# Limits and scaling of the Stranski–Krastanov wetting thickness

## 1. The model

A strained film lowers its elastic energy by moving material from a flat layer into partly relaxed islands, and it pays wetting energy for thinning the layer. The balance fixes the thickness of the wetting layer, the flat layer that coexists with the islands. Five premises define the problem.

1. The deposit has volume $H$ per unit substrate area. It does not evaporate, mix with the substrate or form dislocations. The flat layer has a continuous thickness $h$ with $0\le h\le H$, and the islands hold the remainder $H-h$.
2. The flat layer has the energy per unit area $E(h)=E_0+S\,e^{-h/d}+wh$. The constant $E_0$ is the sum of the film's surface and interface energies, and $E_0+S$ is the surface energy of the bare substrate. Thus $S$ is the spreading coefficient, positive when covering the substrate lowers the energy. The length $d>0$ is the range of the wetting interaction.
3. The film is linearly elastic and the substrate is thick. The misfit $f$ is the magnitude of the in-plane strain. With biaxial modulus $M$, each of the two in-plane directions stores $Mf^2/2$ per unit volume, so $w=Mf^2$.
4. The islands do not interact with each other. They store $w_r=rw$ per unit island volume, including the deformation of the substrate, where the retained fraction $0\le r<1$ is independent of island size. Their surface cost is set to zero until Section 9.
5. Material moves freely between layer and islands, and the equilibrium state minimises the total energy at constant parameters.

## 2. The coexisting thickness

Moving a unit volume into islands releases the elastic energy

$$\Delta w=w-w_r=(1-r)Mf^2 ,$$

which is positive for $f>0$. The total energy per unit area is

$$G(h)=E(h)+w_r(H-h)=E_0+w_rH+S\,e^{-h/d}+\Delta w\,h, \tag{1}$$

and its slope at fixed deposit is

$$G'(h)=\Delta w-\frac{S}{d}\,e^{-h/d}. \tag{2}$$

The first term favours islands and the second favours the flat layer. If $S\le d\,\Delta w$, the slope is positive for every $h>0$ and the minimum lies at $h=0$. If $S>d\,\Delta w$, the slope starts negative and passes through zero at

$$\boxed{h_*=d\,\ln\frac{S}{d\,(w-w_r)}} \tag{3}$$

Since $G''=(S/d^2)e^{-h/d}$ is then positive, this point is the single minimum. It is accessible when the deposit exceeds $h_*$; a thinner deposit has its minimum at the boundary $h=H$.

| Condition | Equilibrium layer | Growth mode |
|---|---|---|
| $\Delta w>0$, $S\le d\,\Delta w$ | $h=0$ | Volmer–Weber: islands on bare substrate |
| $S>d\,\Delta w>0$, $H\le h_*$ | $h=H$ | Stranski–Krastanov, before islanding |
| $S>d\,\Delta w>0$, $H>h_*$ | $h=h_*$ | Stranski–Krastanov, layer plus islands |
| $\Delta w=0$, $S>0$ | $h=H$ | Frank–van der Merwe: flat at every $H$ |

A positive spreading coefficient is therefore not sufficient for a wetting layer: it has to exceed $d\,\Delta w$. Once islands exist, all further material goes into them, because Eq. (3) does not contain $H$.

## 3. Dimensional analysis and reference numbers

The position of the zero of Eq. (2) depends on three quantities: $S$ (energy per area), $\Delta w$ (energy per volume) and $d$ (length). Together with $h_*$ they make four quantities built from two dimensions, energy and length. Buckingham's theorem leaves two dimensionless groups, which we take as $h_*/d$ and

$$\Lambda=\frac{\ell}{d},\qquad \ell=\frac{S}{\Delta w}.$$

The length $\ell$ is the thickness whose releasable elastic energy equals the spreading coefficient. The number $\Lambda$ compares the two terms of Eq. (2) at $h=0$. Dimensions require $h_*/d$ to be a function of $\Lambda$, and the exponential potential makes that function the logarithm:

$$\frac{h_*}{d}=L,\qquad L=\ln\Lambda .$$

Films with equal $\Lambda>1$ thus have equal wetting thickness in units of $d$. The deposit adds one more group, $H/d$.

For numbers we use a model system of the InAs-on-GaAs(001) kind, a mismatched semiconductor film on a thick (001) substrate. Its parameters are assumed round values, so every numerical result below belongs to the model and is not a property of the real materials.

| Assumed parameter | Value |
|---|---|
| Spreading coefficient $S$ | 0.3 J/m² |
| Range $d$ | 0.25 nm |
| Biaxial modulus $M$ | 80 GPa |
| Misfit $f$ | 7.0 % |
| Retained fraction $r$ | 0.5 |
| Monolayer thickness, used as a unit | 0.3 nm |

These values give $w$ = 3.92 × 10⁸ J/m³, $\Delta w$ = 1.96 × 10⁸ J/m³, $\ell$ = 1.53 nm and $\Lambda$ = 6.12. The wetting layer has $h_*$ = 0.453 nm, or 1.51 monolayers. Where a deposit is needed we take $H$ = 0.9 nm. In each scan below, the parameters that are not being varied keep these values.

## 4. Sensitivities

Written out in the basic parameters, the logarithm is

$$L=\ln\frac{S}{d\,M(1-r)f^2}.$$

The sensitivity to a parameter $X$ is defined as $\partial\ln h_*/\partial\ln X$. It is the fractional change of thickness per small fractional change of $X$. Differentiating $h_*=dL$ gives:

| Parameter | Sensitivity | Model value |
|---|---|---|
| $S$ | $1/L$ | 0.552 |
| $d$ | $1-1/L$ | 0.448 |
| $M$ | $-1/L$ | −0.552 |
| $f$ | $-2/L$ | −1.10 |
| $r$ | $r/[(1-r)L]$ | 0.552 |

The entries for $S$ and $d$ add up to 1, as dimensional analysis demands: scaling both by one factor leaves $\Lambda$ unchanged and scales $h_*$ by that factor.

Two regimes follow. For $L\ll1$ the layer is thinner than the range of the interaction, and the sensitivities grow as $1/L$. For $L\gg1$ the sensitivity to $d$ approaches 1, while those to $S$, $M$ and $f$ fall as $1/L$. We place the crossover at

$$L=1,\qquad \Lambda=e,\qquad h_*=d .$$

The model has $L$ = 1.81 and lies on the thick side of this crossover. Its largest sensitivity in magnitude is that to the misfit.

## 5. The spreading coefficient

The threshold for a wetting layer is $S_c=d\,\Delta w$, which is 0.0490 J/m² in the model. With the relative excess $\epsilon=S/S_c-1$, Eq. (3) reads $h_*=d\ln(1+\epsilon)$.

**Weak wetting.** For $0<\epsilon\ll1$ the series of the logarithm gives

$$h_*=\frac{S-S_c}{\Delta w}\left[1-\frac{\epsilon}{2}+O(\epsilon^2)\right].$$

The layer grows from zero continuously and linearly in $S-S_c$. The linear law overestimates it by the fraction $\epsilon/2$ to leading order.

**Strong wetting.** For $\epsilon\gg1$, factoring $\epsilon$ out of the logarithm gives

$$h_*=d\left[\ln\epsilon+\frac1\epsilon+O(\epsilon^{-2})\right].$$

By Eq. (3), each tenfold increase of $S$ above threshold adds the same thickness $d\ln10$, here 0.576 nm.

The crossover $\Lambda=e$ lies at $S=eS_c$, or 0.133 J/m². The logarithmic growth ends when the layer takes up the whole deposit. Setting $h_*=H$ shows that the film stays flat for $S\ge S_c\,e^{H/d}$, which is 1.79 J/m² for the chosen deposit.

## 6. The range of the interaction

Increasing $d$ at fixed $S$ has two opposing effects in Eq. (2). The wetting term decays more slowly, but its initial size $S/d$ drops. Both appear in

$$h_*=d\ln\frac{\ell}{d},\qquad 0<d<\ell .$$

**Short range.** As $d\to0$ the prefactor vanishes faster than the logarithm diverges, so $h_*\to0$. The layer nevertheless becomes many ranges thick, since $h_*/d\to\infty$. The local exponent of $h_*$ against $d$ is $1-1/\ln(\ell/d)$, so proportionality to $d$ is approached with a logarithmic correction.

**Long range.** The layer vanishes again at $d=\ell$. Put $\delta=\ell-d$ and expand $-(\ell-\delta)\ln(1-\delta/\ell)$ for $\delta\ll\ell$:

$$h_*=\delta-\frac{\delta^2}{2\ell}+O\!\left(\frac{\delta^3}{\ell^2}\right).$$

For $d\ge\ell$ the growth mode is Volmer–Weber.

**Crossover.** The derivative $\partial h_*/\partial d=L-1$ vanishes at $\Lambda=e$, and the second derivative $-1/d$ is negative. The thickness therefore peaks at $d=\ell/e$, where $h_*=d$. This gives a bound that holds for any range:

$$h_*\le\frac{S}{e\,\Delta w}. \tag{4}$$

In the model the bound is 0.563 nm, or 1.88 monolayers. Read in reverse, Eq. (4) says that a wetting layer of thickness $h_*$ requires $S\ge e\,\Delta w\,h_*$.

The peak also means that $h_*$ and $\ell$ together do not determine $d$. Every positive thickness below the bound is produced by two ranges, one on each side of $\ell/e$. The model's 0.453 nm results both from the assumed range of 0.25 nm and from a range of 0.950 nm.

## 7. Misfit and relaxation

### Misfit

The condition $\Lambda=1$ defines a critical misfit $f_c$, in terms of which

$$h_*=2d\ln\frac{f_c}{f},\qquad f_c=\sqrt{\frac{S}{d\,M(1-r)}} . \tag{5}$$

The linearly elastic model has $f_c$ = 17.3 %.

**Large misfit.** With $\eta=1-f/f_c$ small and positive,

$$h_*=2d\left[\eta+\frac{\eta^2}{2}+O(\eta^3)\right].$$

The layer shrinks linearly to zero as $f$ approaches $f_c$, and Volmer–Weber growth takes over beyond it.

**Small misfit.** As $f\to0$ the thickness diverges logarithmically. Each halving of the misfit adds $2d\ln2$, here 0.347 nm. The modulus enters through the product $Mf^2$, so halving $M$ adds half as much.

The crossover $\Lambda=e$ lies at $f=f_c/\sqrt e$, or 10.5 %. A finite deposit stays flat for $f\le f_c\,e^{-H/2d}$, which is 2.86 % for the chosen $H$. Frank–van der Merwe growth is thus the limit in which the islanding thickness moves beyond any given deposit.

### Retained elastic fraction

Let $\Lambda_0=S/(dw)$, and take $\Lambda_0>1$. Equation (3) then splits into two non-negative parts:

$$h_*=h_0-d\ln(1-r),\qquad h_0=d\ln\Lambda_0 .$$

The thickness $h_0$ belongs to fully relaxed islands and is the lower bound over all $r$. The model has $\Lambda_0$ = 3.06 and $h_0$ = 0.280 nm.

**Efficient relaxation.** For $r\ll1$,

$$h_*=h_0+d\left[r+\frac{r^2}{2}+O(r^3)\right].$$

**Poor relaxation.** As $r\to1$ the islands lose their elastic advantage and the second part diverges. Each halving of the released fraction $1-r$ adds $d\ln2$.

The two parts are equal at $r=1-1/\Lambda_0$, which is 0.673 in the model. Above this crossover, incomplete relaxation accounts for more than half of the wetting layer. The chosen deposit stays flat for $r\ge1-\Lambda_0e^{-H/d}$, that is, from 0.916 upward.

## 8. The deposited amount

Take $\Lambda>1$ and measure the deposit from the coexisting thickness with

$$u=\frac{H-h_*}{d}.$$

Equation (3) gives $S\,e^{-h_*/d}=d\,\Delta w$, and hence $S\,e^{-H/d}=d\,\Delta w\,e^{-u}$. Consider a film with $u>0$ that is still flat. By Eq. (2), the energy released per unit volume first moved into islands is

$$G'(H)=\Delta w\,(1-e^{-u}).$$

By Eq. (1), the energy released per unit area on reaching equilibrium is

$$D=G(H)-G(h_*)=d\,\Delta w\,(u-1+e^{-u}). \tag{6}$$

**Just above onset.** For $u\ll1$,

$$G'(H)=\Delta w\,u\left[1-\frac u2+O(u^2)\right],\qquad D=\frac{d\,\Delta w\,u^2}{2}\left[1-\frac u3+O(u^2)\right].$$

The driving force starts linearly and the released energy quadratically. The island volume per area, $H-h_*$, rises from zero without a jump.

**Far above onset.** For $u\gg1$ the driving force saturates at $\Delta w$, with a relative deficit $e^{-u}$. The released energy approaches $\Delta w\,(H-h_*-d)$. This is the elastic gain of the transferred material less the wetting energy $d\,\Delta w$ paid for thinning the layer to $h_*$.

The leading forms of the driving force, $\Delta w\,u$ and $\Delta w$, cross at $u=1$. The crossover deposit is $H=h_*+d$, or 0.703 nm. The chosen deposit has $u$ = 1.79, releases $D$ = 0.0468 J/m² and puts 49.7 % of its material into islands.

## 9. Islands with a surface cost

We now keep $\Lambda>1$ and give the islands a surface energy. Let there be a fixed number $n$ of identical islands per unit area, each of fixed shape and volume $V=(H-h)/n$. Each costs $\Gamma V^{2/3}$, where $\Gamma>0$ contains the shape factor and is net of the layer surface that the island covers. For the model we assume $\Gamma$ = 0.5 J/m² and $n$ = 1.0 × 10¹⁰ cm⁻².

Add $n\Gamma V^{2/3}$ to Eq. (1), subtract the energy of the flat film and divide by $d\,\Delta w$. With $t=(H-h)/d$ as the scaled amount of island material, the result is

$$g(t)=e^{-u}(e^t-1)-t+\kappa\,t^{2/3},\qquad \kappa=\frac{\Gamma}{\Delta w}\left(\frac nd\right)^{1/3}. \tag{7}$$

The surface cost thus enters through one new group, $\kappa$, which is 0.188 in the model. The term $t^{2/3}$ dominates as $t\to0$. The flat film is therefore a local minimum at every deposit, and a barrier separates it from any island state of lower energy.

### The layer between finite islands

The condition $g'(t)=0$ reads

$$e^{t-u}=1-y,\qquad y=\frac{2\kappa}{3t^{1/3}}=\frac{b}{V^{1/3}},\qquad b=\frac{2\Gamma}{3\,\Delta w}.$$

Since $(u-t)\,d=h-h_*$, the layer thickness is

$$h=h_*-d\ln(1-y)=h_*+d\left[y+\frac{y^2}{2}+O(y^3)\right]. \tag{8}$$

Equation (3) is the limit of large islands, and the leading correction is $d\,b/V^{1/3}$. It is small compared with $h_*$ when $V^{1/3}\gg b/L$, and the expansion itself needs $V^{1/3}\gg b$.

The model has $b$ = 1.70 nm. For the chosen deposit, solving Eq. (8) together with $V=(H-h)/n$ at the energy minimum gives $V^{1/3}$ = 16.1 nm and $h$ = 0.481 nm. This exceeds $h_*$ by 6.2 %.

### The delayed onset

Islands lower the energy when $g(t)<0$ for some $t$, that is, when

$$e^{-u}<\frac{t-\kappa\,t^{2/3}}{e^t-1}.$$

The right side is negative for $t<\kappa^3$, positive beyond, and decays to zero at large $t$, so it has a positive maximum. The equilibrium onset $u_c$ is reached when $e^{-u}$ has fallen to that maximum. There both $g$ and $g'$ vanish.

Define $p=(1-e^{-t})/t$. Using $g'=0$, the first term of Eq. (7) becomes $(1-y)\,p\,t$ and the last becomes $3yt/2$. The condition $g=0$ then gives $y=2(1-p)/(3-2p)$, and the onset follows in parametric form:

$$\kappa=\frac{3t^{1/3}(1-p)}{3-2p},\qquad u_c=t+\ln(3-2p). \tag{9}$$

As $t$ runs from zero to infinity, $p$ falls from 1 to 0, $y$ rises from 0 to $2/3$ and $\kappa$ rises from zero to infinity. Each $\kappa$ therefore has one solution. At the deposit $H_c=h_*+d\,u_c$ the equilibrium layer drops abruptly from $H_c$ to $h_*+d\ln(3-2p)$.

Beyond the onset, differentiating $g'=0$ gives $dt/du=e^{t-u}/g''$, which is positive at a minimum. The islands grow, $y$ falls, and the layer thins toward $h_*$. Every equilibrium state with islands consequently obeys

$$h_*<h<h_*+d\ln3, \tag{10}$$

whatever the values of $\Gamma$ and $n$. This window is 0.275 nm wide in the model.

**Small surface cost.** For small $t$, insert $p=1-t/2+t^2/6-\dots$ into Eq. (9):

$$\kappa=\tfrac32\,t^{4/3}\left(1-\tfrac43t+\dots\right),\qquad u_c=2t-\tfrac56t^2+\dots$$

With $\tau=(2\kappa/3)^{3/4}$, the first series inverts to $t=\tau+\tau^2+\dots$, and so

$$u_c=2\tau+\tfrac76\tau^2+O(\tau^3). \tag{11}$$

The leading delay is $H_c-h_*\approx2\,(b^3d^3n)^{1/4}$. In this regime Eq. (3) also gives the onset thickness, provided $2\tau\ll L$.

**Large surface cost.** For large $t$, $p$ approaches $1/t$. Equation (9) then gives $\kappa^3=t-1+O(1/t)$ and $u_c=t+\ln3+O(1/t)$, so

$$u_c=\kappa^3+1+\ln3+O(\kappa^{-3}). \tag{12}$$

The leading delay is $H_c-h_*\approx n\,(\Gamma/\Delta w)^3$. This is the material needed to bring every island to the volume at which its elastic gain $\Delta w\,V$ equals its surface cost.

**Crossover.** The leading terms $2\tau$ and $\kappa^3$ are equal at $\kappa=(128/27)^{1/9}$, or 1.19. The model lies below this value. Equation (9) gives $u_c$ = 0.482, against 0.473 from the two terms of Eq. (11). The onset is at $H_c$ = 0.573 nm, or 1.91 monolayers, and the first stable islands have $V^{1/3}$ = 8.71 nm.

### Misfit scaling of the onset

At fixed $\Gamma$ and $n$, the group $\kappa$ varies as $f^{-2}$. The leading delay $H_c-h_*$ therefore scales as $f^{-3/2}$ for small $\kappa$ and as $f^{-6}$ for large $\kappa$. In the model the crossover lies at a misfit of 2.78 %. Equations (5) and (9) give the following values for the dislocation-free film.

| Misfit (%) | $\kappa$ | $h_*$ (nm) | Layer just after onset (nm) | $H_c$ (nm) |
|---|---|---|---|---|
| 7.0 | 0.188 | 0.453 | 0.507 | 0.573 |
| 4.0 | 0.576 | 0.733 | 0.861 | 1.08 |
| 2.0 | 2.30 | 1.08 | 1.34 | 4.65 |

As the misfit decreases, the deposit needed for islanding and the thickness left between the islands separate. For $\kappa\gg1$ the former approaches an $f^{-6}$ law by Eq. (12), provided the islands remain separate and non-interacting (premise 4). The latter stays within $d\ln3$ of the logarithmic law of Eq. (3), by Eq. (10).

How far do the onset deposit and the layer between the islands depart from Eq. (3) as the misfit changes? The plot shows both against $f$, from Eq. (9) with $\Gamma$ = 0.5 J/m², $n$ = 1.0 × 10¹⁰ cm⁻² and the other parameters at their model values. At large misfit both lie close to $h_*$, but toward the crossover at 2.78 % the deposit $H_c$ climbs steeply, while the layer just after onset stays between $h_*$ and $h_*+d\ln3$.

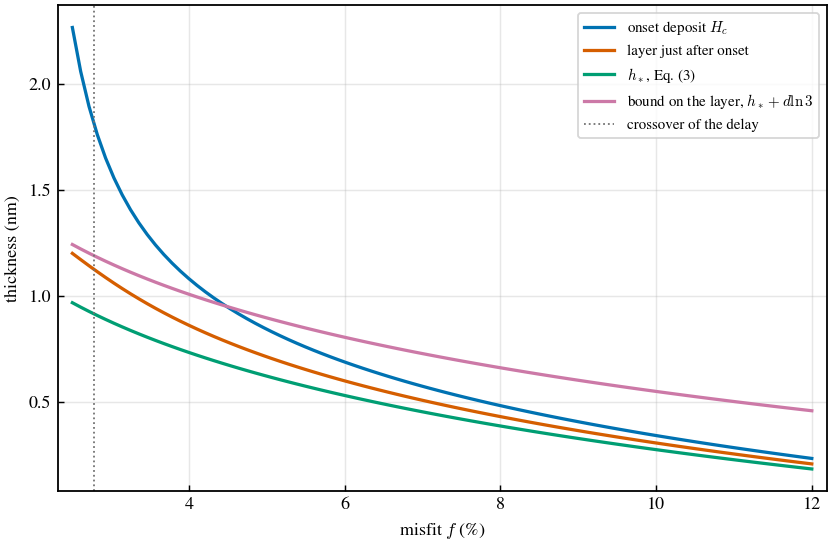

